\noindent Dear colleague,

The potential that $N$ apparent charges on a cavity surface produce at one another can be evaluated, to a guaranteed accuracy, at a cost proportional to $N$. I derive this fast multipole evaluation and its conditions for you in eight problems, and apply it in two more to a cluster of 100 water molecules. I use Gaussian units, so that a charge $q$ has the potential $q/r$; for volts, insert SI values and divide by $4\pi\varepsilon_0$. A superscript star marks the complex conjugate, and an italic letter the length of the corresponding bold vector.

\section*{Problem 1. The sum to be evaluated}

A molecular charge distribution sits in a cavity inside a conductor at zero potential. The cavity surface is divided into $N$ elements, the tesserae, with areas $A_i$, distinct centres $\mathbf s_i$ and charges $q_i$. Let each tessera act on the others as a point charge, and on its own centre as a flat, uniformly charged disc. Find the equations for the $q_i$ and the cost of applying their matrix to a vector.

\paragraph{Solution.} A ring of radius $r$ and width $dr$ contributes $2\pi(q_i/A_i)\,dr$ to the potential at the centre of the disc. Integration up to the radius $\sqrt{A_i/\pi}$ gives $2q_i\sqrt{\pi/A_i}$. If $V_i$ is the potential of the molecules at $\mathbf s_i$, the total potential vanishes there when
\begin{equation}
\sum_j S_{ij}q_j=-V_i,\qquad S_{ii}=2\sqrt{\frac{\pi}{A_i}},\qquad S_{ij}=\frac{1}{|\mathbf s_i-\mathbf s_j|}\quad(i\ne j).
\end{equation}
To test trial charges in an iterative solution, you need the surface potentials $\Phi_i=\sum_jS_{ij}q_j$. I measure the cost of this product in terms, one term being a multiplication with an addition, real or complex. Quantities fixed by the geometry are prepared beforehand and are not counted. The direct product then costs $N^2$ terms.

\section*{Problem 2. The truncation bound}

A group of charges $q_j$ lies at positions $\mathbf y_j$, measured from a centre, with $y_j\le a$. Put $Q=\sum_j|q_j|$. Expand their potential at a point $\mathbf r$ with $r>a$ in powers of $1/r$, keep the multipoles of degree $l=0,\dots,p$, and bound the error.

\paragraph{Solution.} Let $\gamma_j$ be the angle between $\mathbf r$ and $\mathbf y_j$. The generating series of the Legendre polynomials converges for $y_j<r$ and gives
\begin{equation}
\Phi(\mathbf r)=\sum_j\frac{q_j}{|\mathbf r-\mathbf y_j|}=\sum_{l=0}^{\infty}\sum_j\frac{q_j\,y_j^l}{r^{l+1}}P_l(\cos\gamma_j).
\end{equation}
Call $\Phi_p$ the part with $l\le p$. Since $|P_l(\cos\gamma)|\le1$, the contribution of degree $l$ is at most $(Q/r)(a/r)^l$ in magnitude. Summing this geometric series over the omitted degrees, we obtain
\begin{equation}\label{bound}
|\Phi-\Phi_p|\le\frac Qr\sum_{l=p+1}^{\infty}\left(\frac ar\right)^l=\frac{Q}{r-a}\left(\frac ar\right)^{p+1}.
\end{equation}
For a single charge at distance $a$ on the ray from the centre to $\mathbf r$, every $P_l$ equals 1 and the inequality becomes an equality. No smaller bound can therefore be given in terms of $Q$, $a$, $r$ and $p$.

\section*{Problem 3. The order for a given tolerance}

Find the smallest $p$ for which \eqref{bound} guarantees an error of at most $\tau Q/(r-a)$, where $0<\tau<1$.

\paragraph{Solution.} No charge is closer to $\mathbf r$ than $r-a$, so $Q/(r-a)$ is an upper bound on $|\Phi|$. The tolerance $\tau$ refers to this scale, which stays positive when charges of opposite sign make $\Phi$ itself vanish. The requirement is $(a/r)^{p+1}\le\tau$. Taking logarithms, and writing $\lceil x\rceil$ for the smallest integer not below $x$, you find
\begin{equation}\label{order}
p=\left\lceil\frac{\ln(1/\tau)}{\ln(r/a)}\right\rceil-1.
\end{equation}
The order depends on the ratio $r/a$ and on the tolerance, and is independent of the number of charges in the group. For $r/a=2$ and $\tau=0.001$ it is $p=9$. Each further factor of ten in accuracy adds $\ln10/\ln(r/a)=3.32$ orders before rounding.

\section*{Problem 4. Two separated groups}

Let the sources lie within a radius $a$ of a centre $\mathbf c_A$, and let the targets, the points where you want the potential, lie within a radius $b$ of a centre $\mathbf c_B$. Put $\mathbf D=\mathbf c_B-\mathbf c_A$ and assume $D>a+b$. Approximate the matrix element $S$ between a source and a target by a polynomial in their coordinates, and bound its relative error.

\paragraph{Solution.} A source at $\mathbf c_A+\mathbf y$ and a target at $\mathbf c_B+\mathbf x$ are separated by $\mathbf D-\mathbf u$, where $\mathbf u=\mathbf y-\mathbf x$ and $u\le a+b$. Thus $S$ is the potential at $\mathbf D$ of a unit charge at $\mathbf u$, and Problem 2 applies with $a+b$ in place of $a$. With $\gamma$ the angle between $\mathbf u$ and $\mathbf D$, and $\lambda=(a+b)/D$,
\begin{equation}\label{pair}
\tilde S=\sum_{l=0}^{p}\frac{u^lP_l(\cos\gamma)}{D^{l+1}},\qquad |S-\tilde S|\le\frac{\lambda^{p+1}}{D-a-b}.
\end{equation}
Each $u^lP_l(\cos\gamma)$ is a homogeneous polynomial of degree $l$ in the components of $\mathbf u$. Hence $\tilde S$ has total degree at most $p$ in $\mathbf x$ and $\mathbf y$ together. The two points are at most $D+a+b$ apart, so $S\ge1/(D+a+b)$ and
\begin{equation}\label{rel}
\frac{|S-\tilde S|}{S}\le\frac{1+\lambda}{1-\lambda}\,\lambda^{p+1}.
\end{equation}
Exchanging source and target reverses both $\mathbf u$ and $\mathbf D$ and leaves $\gamma$ unchanged. The approximation therefore preserves the symmetry of the matrix.

\section*{Problem 5. Summing the sources once for all targets}

Factorise $\tilde S$ into a source part, a target part and a part that depends on $\mathbf D$. Count the terms needed to connect the two groups.

\paragraph{Solution.} For a vector $\mathbf r=(r_1,r_2,r_3)$, define the regular solid harmonics $U_l^m$ by the generating function
\begin{equation}\label{gen}
\frac1{l!}\left[r_3+\frac{(r_1+ir_2)\,t}{2}-\frac{r_1-ir_2}{2t}\right]^l=\sum_{m=-l}^{l}U_l^m(\mathbf r)\,t^m,
\end{equation}
with $U_l^m=0$ for $|m|>l$. In spherical coordinates and for $m\ge0$ they are $r^lP_l^m(\cos\vartheta)e^{im\varphi}/(l+m)!$, with $P_l^m$ taken without the Condon--Shortley phase. In this normalisation the addition theorem of the spherical harmonics reads
\begin{equation}\label{add}
\frac{u^lP_l(\cos\gamma)}{D^{l+1}}=\sum_m U_l^m(\mathbf u)^*I_l^m(\mathbf D),\qquad I_l^m(\mathbf D)=\frac{(l-m)!\,(l+m)!}{D^{2l+1}}\,U_l^m(\mathbf D).
\end{equation}
The bracket in \eqref{gen} is linear in $\mathbf r$. This gives $U_l^m(-\mathbf x)=(-1)^lU_l^m(\mathbf x)$ and, by the binomial theorem and comparison of the powers of $t$,
\begin{equation}\label{binom}
U_l^m(\mathbf y+\mathbf d)=\sum_{n=0}^{l}\sum_kU_n^k(\mathbf y)\,U_{l-n}^{m-k}(\mathbf d).
\end{equation}
Insert \eqref{add} into \eqref{pair}, split $\mathbf u=\mathbf y-\mathbf x$ with \eqref{binom}, and sum over the sources. The approximate potential $\tilde\Phi$ then follows in three stages:
\begin{equation}\label{mom}
M_n^k=\sum_jq_j\,U_n^k(\mathbf y_j)^*,
\end{equation}
\begin{equation}\label{trans}
L_l^m=(-1)^l\sum_{n=0}^{p-l}\sum_{k=-n}^{n}M_n^k\,I_{l+n}^{m+k}(\mathbf D),
\end{equation}
\begin{equation}\label{loc}
\tilde\Phi(\mathbf x)=\sum_{l=0}^{p}\sum_{m=-l}^{l}L_l^m\,U_l^m(\mathbf x)^*.
\end{equation}
I call the $M_n^k$ moments, the $L_l^m$ local coefficients, and step \eqref{trans} a translation. There are $(p+1)^2$ moments and as many local coefficients, so \eqref{mom} costs $(p+1)^2$ terms per source and \eqref{loc} the same per target.

In the translation, each pair of degrees with $l+n\le p$ contributes $(2l+1)(2n+1)$ terms. The pairs with $l+n=g$ contribute $(g+1)(2g^2+4g+3)/3$ together, and the sum over $g=0,\dots,p$ is
\begin{equation}\label{T}
T(p)=\frac{(p+1)(p+2)(p^2+3p+3)}{6}.
\end{equation}
This count is independent of how many charges the two groups contain.

\section*{Problem 6. Moving the centres}

A small group, the child, belongs to a larger one, the parent. The vector $\mathbf d$ leads from the parent's centre to the child's. Obtain the child's contribution to the parent's moments, and re-express the parent's local expansion about the child's centre. What error do these shifts add?

\paragraph{Solution.} A point at $\mathbf y$ from the child's centre is at $\mathbf y+\mathbf d$ from the parent's. Inserting \eqref{binom} into \eqref{mom} gives the contribution
\begin{equation}\label{up}
M_l^m(\text{parent})=\sum_{n=0}^{l}\sum_kM_n^k(\text{child})\,U_{l-n}^{m-k}(\mathbf d)^*.
\end{equation}
Inserting \eqref{binom} into \eqref{loc} and collecting the coefficient of each harmonic gives
\begin{equation}\label{down}
L_l^m(\text{child})=\sum_{n=0}^{p-l}\sum_kL_{l+n}^{m+k}(\text{parent})\,U_n^k(\mathbf d)^*.
\end{equation}
A moment of degree $l\le p$ in \eqref{up} needs no moment of higher degree, and \eqref{down} rewrites a finite polynomial about a new origin. Neither shift adds any truncation error. Each runs over pairs of harmonics whose degrees sum to at most $p$, and so costs $T(p)$ terms.

\section*{Problem 7. The tree and its error}

Enclose the surface in a cube, level 0, and halve all edges repeatedly down to a common last level, whose boxes are the leaves. Discard empty boxes. Label the boxes of each level by three integer position indices. Call two boxes of a level neighbours if none of their indices differs by more than a fixed integer $w\ge1$; a box is its own neighbour. The interaction list of a box consists of the boxes of its level that are not its neighbours, but whose parents are neighbours of its parent. Construct a product that includes every pair of charges once, and bound its error.

\paragraph{Solution.} The parents of neighbours are neighbours. Follow the boxes that contain two given charges downwards from level 0. Either they remain neighbours down to the leaves, or there is a first level on which they are not neighbours. On that level, and on no other, each box is in the interaction list of the other. The following four steps therefore include every pair once.
\begin{enumerate}
\item Form the moments of the leaves by \eqref{mom}, and pass them upwards by \eqref{up}.
\item For each box, add the translations \eqref{trans} from all boxes in its interaction list.
\item Pass the local coefficients downwards by \eqref{down}, adding them to those of each child, and evaluate \eqref{loc} at the charges in the leaves.
\item Add the contributions of neighbouring leaves directly, including the diagonal elements $S_{ii}$.
\end{enumerate}
A box of edge $h$ fits into a sphere of radius $\sqrt3\,h/2$. The centres of two boxes that are not neighbours are at least $(w+1)h$ apart. The right side of \eqref{rel} increases with $\lambda$, so on every level we may use the largest ratio,
\begin{equation}\label{lam}
\lambda=\frac{\sqrt3}{w+1}<1.
\end{equation}
By Problem 6 the shifts add nothing to the error \eqref{rel}. Solving for $p$ as in \eqref{order}, we find that every matrix element has a relative error of at most $\eta$, with $0<\eta<1$, if
\begin{equation}\label{ptree}
p=\left\lceil\frac{\ln(1/\eta)+\ln[(1+\lambda)/(1-\lambda)]}{\ln(1/\lambda)}\right\rceil-1.
\end{equation}
For any given charges the surface potentials then obey
\begin{equation}
|\Phi_i-\tilde\Phi_i|\le\eta\sum_{j\ne i}\frac{|q_j|}{|\mathbf s_i-\mathbf s_j|}.
\end{equation}
The order \eqref{ptree} depends neither on $N$ nor on the depth of the tree.

\section*{Problem 8. The cost}

Assume that, as $N$ grows, the depth is chosen so that no leaf holds more than $K$ charges and the tree has at most $\kappa N/K$ boxes in all, with $K$ and $\kappa$ independent of $N$. Bound the number $W$ of terms in one product, and find the best $K$.

\paragraph{Solution.} The premise on the boxes holds with $\kappa=4$, for example, if the leaves are on average at least half full and each level has at most half as many boxes as the next finer one. There are then at most $2N/K$ leaves, and the geometric sum over the levels at most doubles this number.

A box has at most $\nu=(2w+1)^3$ neighbours. In a full grid the neighbours of its parent have $8\nu$ children, of which $\nu$ are its own neighbours, so an interaction list has at most $7\nu$ members. Each box thus needs at most $7\nu$ translations and two shifts. Each charge needs at most $\nu K$ direct terms, and $2(p+1)^2$ terms in \eqref{mom} and \eqref{loc}. Altogether,
\begin{equation}\label{cost}
W\le N\left[\nu K+2(p+1)^2+\frac{(7\nu+2)\,\kappa\,T(p)}{K}\right].
\end{equation}
At fixed $w$ and $\eta$ the bracket is independent of $N$: the product costs of order $N$ terms instead of $N^2$.

The bracket is smallest when its first and last contributions are equal, at $K_0=\sqrt{(7\nu+2)\kappa T/\nu}$, where
\begin{equation}
W\le2N\left[\sqrt{\nu(7\nu+2)\,\kappa\,T(p)}+(p+1)^2\right].
\end{equation}
For large $p$, $T(p)/p^4$ tends to $1/6$. If the premises hold with $K$ within a fixed factor of $K_0$, the cost is therefore of order $Np^2$, which by \eqref{ptree} is of order $N\ln^2(1/\eta)$ for small $\eta$.

\section*{Problem 9. A tree for the water cluster}

Model the cavity of your 100 water molecules as a sphere of radius $\rho$, with an assumed volume of 30~\AA$^3$ per molecule. Consider a coarse and a fine mesh, with assumed tessera areas of 0.4~\AA$^2$ and 0.1~\AA$^2$. Take the number of charges in a box to be $N$ times the fraction of the surface inside it. Use the circumscribed cube, two subdivisions and $w=2$. Find the cost of one product as a function of $N$ and $p$.

\paragraph{Solution.} All the numbers that follow belong to this model. The volume gives $\rho=8.95$~\AA{} and a surface area of 1006~\AA$^2$. Rounded to whole tesserae, the meshes have $N=2515$ and $N=10059$. The leaves have the edge $h=\rho/2=4.47$~\AA, and \eqref{lam} gives $\lambda=1/\sqrt3$.

On levels 0 and 1 all boxes are neighbours, so no shifts are needed. The leaf indices run from 0 to 3, and two leaves fail to be neighbours when, in at least one direction, one has index 0 and the other index 3. Of the 16 ordered index pairs in one direction, 14 differ by at most 2. The eight central boxes are empty, but they are neighbours of every box and take part in no translation. Every other box has one corner inside the sphere and one outside, and so contains part of the surface. The number of translations is therefore
\begin{equation}
N_{\mathrm{tr}}=16^3-14^3=1352.
\end{equation}

Next we need the fraction $\chi$ of charge pairs that these translations replace. Scale the sphere to unit radius, and let $\xi$ be the first Cartesian coordinate and $\varphi$ the azimuth about that axis, so that the element of area is $d\xi\,d\varphi$. Let $f_k$ be the fraction of the surface on which $k$ specified coordinates all exceed $1/2$. Then $f_1=1/4$.

The remaining coordinates are $\sqrt{1-\xi^2}\cos\varphi$ and $\sqrt{1-\xi^2}\sin\varphi$. The first of them exceeds $1/2$ for $|\varphi|<\varphi_0$, where $\varphi_0=\arctan\sqrt{3-4\xi^2}$, and both do so for $\pi/2-\varphi_0<\varphi<\varphi_0$. Integrating up to the values of $\xi$ at which these intervals close gives
\begin{equation}
f_2=\frac1{4\pi}\int_{1/2}^{\sqrt3/2}2\varphi_0\,d\xi=0.0439,
\end{equation}
\begin{equation}
f_3=\frac1{4\pi}\int_{1/2}^{1/\sqrt2}\left(2\varphi_0-\frac\pi2\right)d\xi=0.00330.
\end{equation}
A pair is replaced when, in some direction, one point lies above $1/2$ and the other below $-1/2$. For $k$ specified directions at once there are $2^k$ arrangements of the signs, each with the weight $f_k^2$. Inclusion and exclusion over the three directions gives
\begin{equation}
\chi=6f_1^2-12f_2^2+8f_3^2=0.352.
\end{equation}
Adding the direct terms, the translations, and the terms in \eqref{mom} and \eqref{loc}, we arrive at
\begin{equation}\label{W}
W=(1-\chi)N^2+N_{\mathrm{tr}}T(p)+2(p+1)^2N.
\end{equation}

\section*{Problem 10. Accuracy and saving for the cluster}

For $\eta=0.01$, 0.001 and 0.0001, find the order, the cost relative to the direct product, and the number of tesserae above which this tree is the cheaper method. Bound the error of the surface potential for an assumed total $Q=\sum_j|q_j|$ of 5 elementary charges on the whole cavity.

\paragraph{Solution.} The order follows from \eqref{ptree} and the cost of a translation from \eqref{T}. Setting $W=N^2$ in \eqref{W} gives a quadratic equation in $N$, whose positive root is
\begin{equation}
N_0=\frac{(p+1)^2+\sqrt{(p+1)^4+\chi N_{\mathrm{tr}}T(p)}}{\chi}.
\end{equation}
The tree is cheaper for $N>N_0$. In every translation $D\ge3h$ and $a+b=\sqrt3\,h$. Multiplying the bound in \eqref{pair} by $|q_j|$ and summing over the sources, you obtain for every tessera of either mesh
\begin{equation}
|\Phi_i-\tilde\Phi_i|\le\Delta=\frac{Q\,\lambda^{p+1}}{(3-\sqrt3)\,h}.
\end{equation}
These formulas give the following values.
\begin{center}
\begin{tabular}{ccccccc}
\hline
$\eta$ & $p$ & $T(p)$ & $N_0$ & $W/N^2$, coarse & $W/N^2$, fine & $\Delta$ (mV)\\
\hline
0.01 & 10 & 2926 & 3714 & 1.37 & 0.711 & 30.2\\
0.001 & 14 & 9640 & 6758 & 2.89 & 0.822 & 3.35\\
0.0001 & 19 & 29470 & 11836 & 7.27 & 1.12 & 0.215\\
\hline
\end{tabular}
\end{center}
On the coarse mesh the direct product is cheaper at all three tolerances. On the fine mesh the tree is cheaper at the two looser tolerances and dearer at the tightest. With $\eta=0.001$, for instance, order 14 guarantees you every surface potential to within 3.35 mV, for 82 percent of the direct cost.

If you refine the mesh further at this depth, $W/N^2$ falls towards $1-\chi=0.648$ and the cost remains quadratic, because the occupation of the leaves grows in proportion to $N$. To obtain the linear cost \eqref{cost} for the cluster, add levels as you refine, so that the premises of Problem 8 stay satisfied.

Refining the mesh at fixed depth changes the cost \eqref{W} as shown in the figure, where I plot $W/N^2$ against $N$ for two subdivisions, $w=2$ and the three tolerances, with the orders $p=10$, 14 and 19. Each curve crosses the line of the direct product at its $N_0$: the coarse mesh lies to the left of all three crossings, and the fine mesh to the right of the two for the looser tolerances. For large $N$ you see all three curves level off towards the same value, $1-\chi=0.648$, the fraction of pairs that are still summed directly.

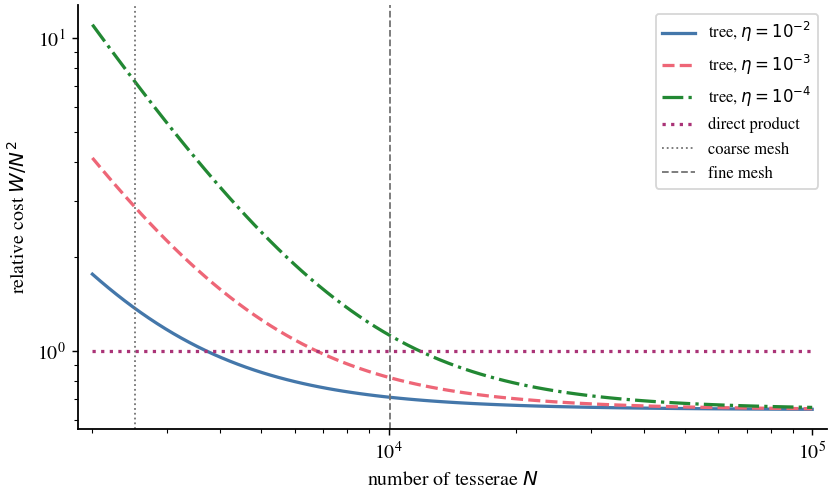

\medskip
\noindent With best regards